Acid dilution life of a spiked sulfuric-peroxide bath

THE MODEL BATH

A single-tank resist strip is kept at constant volume. For each spike, a fraction r = 2 percent of the well-mixed bath is drained, and the same volume of acid-free peroxide solution is added. Before the next spike, all the added peroxide decomposes:

2 H₂O₂ → 2 H₂O + O₂

Evaporation, volume changes on mixing and reaction, and water made from the resist are neglected. Concentrations are read after decomposition. Acid is counted as H₂SO₄ and water as H₂O, whatever ions they form.

Assumed concentrations, in mol/L:
Bath at the start: acid c₀ = 14, water w₀ = 13
Spike solution: water s = 43, peroxide p = 10

The bath is to be retired at the first spike after which the mole ratio of water to acid reaches ρ = 3. How many spikes is that?

WRONG ATTEMPT (the answer below is false)

Line 1. Draining leaves the fraction 1 − r of the acid, and the spike adds none:
cₙ = c₀(1 − r)ⁿ

Line 2. Draining leaves the fraction 1 − r of the water, and the spike brings its own water:
wₙ₊₁ = (1 − r)wₙ + r s

Line 3. Subtracting s from both sides gives wₙ₊₁ − s = (1 − r)(wₙ − s), hence:
wₙ = s − (s − w₀)(1 − r)ⁿ

Line 4. Setting wₙ = ρcₙ gives the acid concentration at the limit:
c_min = c₀s/(s − w₀ + ρc₀) = 8.36 mol/L

Line 5. The number of spikes follows from line 1:
n = ln(c₀/c_min)/(−ln(1 − r)) = 25.5

Rounded up to a whole spike, the false answer is 26 spikes.

Pause and predict: which element would you count to check this ledger?

THE SYMPTOM

Count hydrogen. Each litre of spike solution brings in 2(s + p) = 106 mol of hydrogen atoms. After decomposition, the ledger holds 2s = 86 mol of them. The missing 20 mol cannot have left as gas: the gas formed is O₂, which carries no hydrogen, and evaporation is neglected.

Pause and predict: which of the five lines lost the hydrogen?

THE FAULTY LINE

It is line 2. It lets the peroxide vanish without leaving water behind. The reaction equation gives one H₂O for each H₂O₂, so a litre of spike solution finally supplies s + p moles of water. Line 1 stands, because the decomposition neither makes nor uses up H₂SO₄.

Pause and predict: will the mended bath life be longer or shorter?

THE MENDED DERIVATION

Step 1. Let W = s + p = 53 mol/L be the water finally supplied per litre of spike solution. The water balance becomes:
wₙ₊₁ = (1 − r)wₙ + rW

Step 2. Subtract W from both sides:
wₙ₊₁ − W = (1 − r)(wₙ − W)

Each spike multiplies the difference from W by 1 − r, so after n spikes:
wₙ = W − (W − w₀)(1 − r)ⁿ

Step 3. Divide by cₙ = c₀(1 − r)ⁿ:
wₙ/cₙ = W/[c₀(1 − r)ⁿ] − (W − w₀)/c₀

The first term grows with n and the second is constant, so the ratio rises with every spike and crosses the limit once.

Pause and predict: what acid concentration belongs to the crossing?

Step 4. Put wₙ/cₙ = ρ and solve for cₙ:
c_min = c₀W/(W − w₀ + ρc₀) = 9.05 mol/L

Step 5. Solve c₀(1 − r)ⁿ = c_min for n:
n = ln(c₀/c_min)/(−ln(1 − r)) = 21.6

Spikes come whole, so the life is the smallest integer not below this value: 22 spikes. As a check, the ratio is 2.93 one spike earlier and 3.05 at this spike, on either side of the limit 3.

The mended life is shorter. More water per spike means that the limiting ratio is met while the acid is still more concentrated.

THE SIZE OF THE ERROR

With 2 percent spikes, the false ledger retires the model bath after 26 spikes instead of 22. That is 4 spikes too late, or 18 percent of the correct life. At the false stopping point, the ledger shows a water-to-acid ratio of 3.05, while the bath has reached 3.54.

The two curves start together and draw apart with every spike, so the mended one meets the limit ρ = 3 first. They show the water-to-acid ratio wₙ/cₙ by the mended and the false ledger, drawn as continuous in n, for r = 2 percent, c₀ = 14 mol/L, w₀ = 13 mol/L, s = 43 mol/L and p = 10 mol/L. The vertical lines mark the two lives in whole spikes, and between them the bath is already past its limit while the false ledger still keeps it in use.

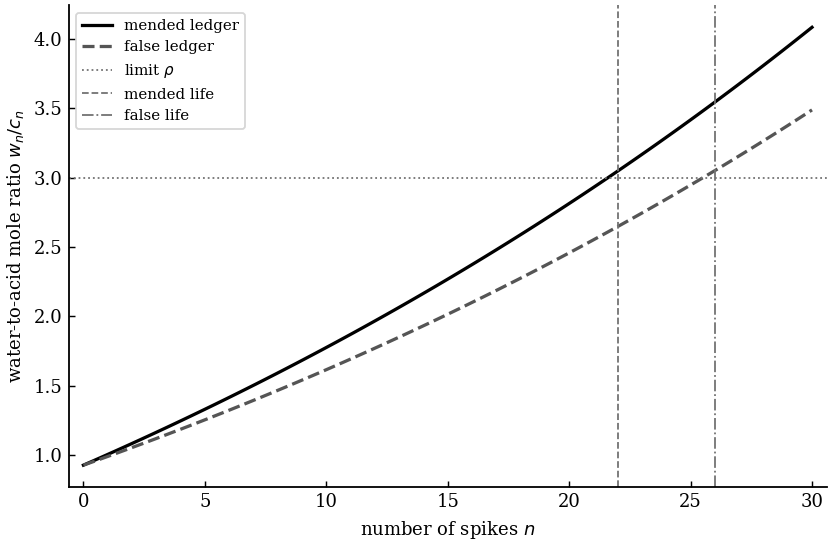

Pause and predict: would smaller spikes shrink the relative error?

Compare the two values of n before rounding. Both have the denominator −ln(1 − r), which cancels in their quotient:

n(false)/n(mended) = ln[(s − w₀ + ρc₀)/s] / ln[(W − w₀ + ρc₀)/W] = 1.18

The quotient does not contain r. Smaller spikes raise both values of n by the same factor and leave the relative error before rounding unchanged.